Problem: a silicon fin pair drying from isopropanol

Two equal, long silicon fins stand on a rigid base. Each has width w = 8 nm and height H = 70 nm, and the gap between them is s = 20 nm. Width, length and height run along the cube axes [100], [010] and [001]. Isopropanol fills the common gap to the top, and the outer faces are dry. The liquid is modelled with an assumed surface tension γ = 0.02 N/m and an assumed contact angle θ = 0°. The elastic constants of silicon are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018).

(a) At what height H_c does the pair pull in?
(b) How far does each fin top lean at the given H?
(c) What width puts the pull-in height at 100 nm, with the gap unchanged?

Premises: the fins are slender beams with small slopes, bent by pressure alone; contact-line forces and the liquid's weight are left out. The load grows slowly from zero, and liquid can flow along the trench, so the gap stays full. Let u be the inward displacement of each top.

Solution, as comments in the margin

Beside "E′": which modulus?
A long fin cannot strain along its length, and its side faces carry no stress of the order of the bending stress. With x across the width and z along the height, σₓ = 0 gives εₓ = −(C₁₂/C₁₁)ε_z. Inserting this in σ_z = C₁₁ε_z + C₁₂εₓ gives

E′ = C₁₁ − C₁₂²/C₁₁ = 141 GPa.

Beside "pressure": why may one gap serve the whole height?
The meniscus sits at the top, where the gap is s − 2u, because both fins move. Its radius is (s − 2u)/(2 cos θ), with the walls taken as vertical there. By the Young–Laplace law the liquid pressure lies below ambient by

p = 2γ cos θ/(s − 2u).

With the liquid's weight left out, this deficit is the same at every depth. The bent fins therefore carry a uniform load, although the gap between them varies with height.

Beside "stiffness": where does the 8 come from?
Per unit length of fin, the bending moment at height z is p(H − z)²/2, and the second moment of area is I = w³/12. The top displacement is the integral of curvature times lever arm:

u = ∫₀ᴴ [p(H − z)²/(2E′I)] (H − z) dz = pH⁴/(8E′I) = 3pH⁴/(2E′w³).

Beside "equilibrium": why is there a largest height?
Inserting p gives

u(s − 2u) = 3γ cos θ H⁴/(E′w³).

The left side peaks where s − 4u = 0, so at u = s/4, with the value s²/8. A larger right side leaves no equilibrium with an open gap. Equating the two sides at the peak gives

H_c⁴ = E′w³s²/(24γ cos θ).

Units: (N/m²)·m³·m²/(N/m) = m⁴.

Beside "pull-in": do the fins close up, or lean over together?
Let the tops move inward by u₁ and u₂, each fin keeping its uniform-load shape. The restoring pressure per displacement is k = 8E′I/H⁴. The capillary pressure 2γ cos θ/(s − u₁ − u₂) grows with either displacement at the rate g = 2γ cos θ/(s − 2u)², taken at u₁ = u₂ = u. Leaning together leaves the gap unchanged and meets stiffness k. Closing symmetrically meets k − 2g. For g > 0 the closing motion is thus the one that loses stability, at k = 2g. With the equilibrium condition this is again u = s/4; smaller u is stable and larger u unstable.

Beside "pair": what if one wall were rigid?
The gap would be s − u, and u(s − u) peaks at s²/4. The critical height would be larger by the factor 2^(1/4), or 105 nm here. The second flexible fin lowers the limit.

(a) Pull-in height
H_c = [(141 GPa)(8 nm)³(20 nm)²/(24 × 0.02 N/m × cos 0°)]^(1/4) = 88.1 nm.
At this height each top has moved 5 nm when stability is lost. The given fins are shorter than H_c, so in this model they stay apart.

At which heights can the pair rest with an open gap? The curve gives the height H for which a top displacement u is an equilibrium, with w = 8 nm, s = 20 nm, γ = 0.02 N/m and θ = 0° held fixed. It peaks at H_c, where u = s/4, while the line at the given H = 70 nm crosses it twice, once on the stable side u < s/4 and once on the unstable side.

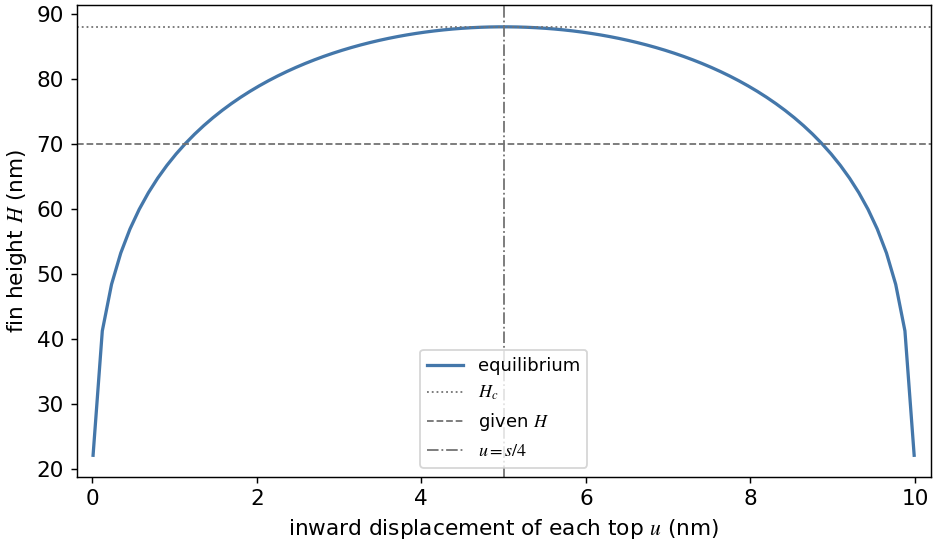

(b) Lean at the given height
The equilibrium condition is quadratic in u. Fins loaded slowly from the straight state follow its smaller root:

u = (s/4)[1 − √(1 − (H/H_c)⁴)] = 1.12 nm.

The gap at the top is then 17.8 nm, and the pressure deficit is 2.25 MPa.

(c) Width for the taller fin
Solving the pull-in formula for w at H_c = 100 nm gives

w = [24γ cos θ H_c⁴/(E′s²)]^(1/3) = 9.48 nm.

This width is the threshold itself; a fin of that height must be wider to have a stable open gap. At fixed s, the required width grows as H_c^(4/3).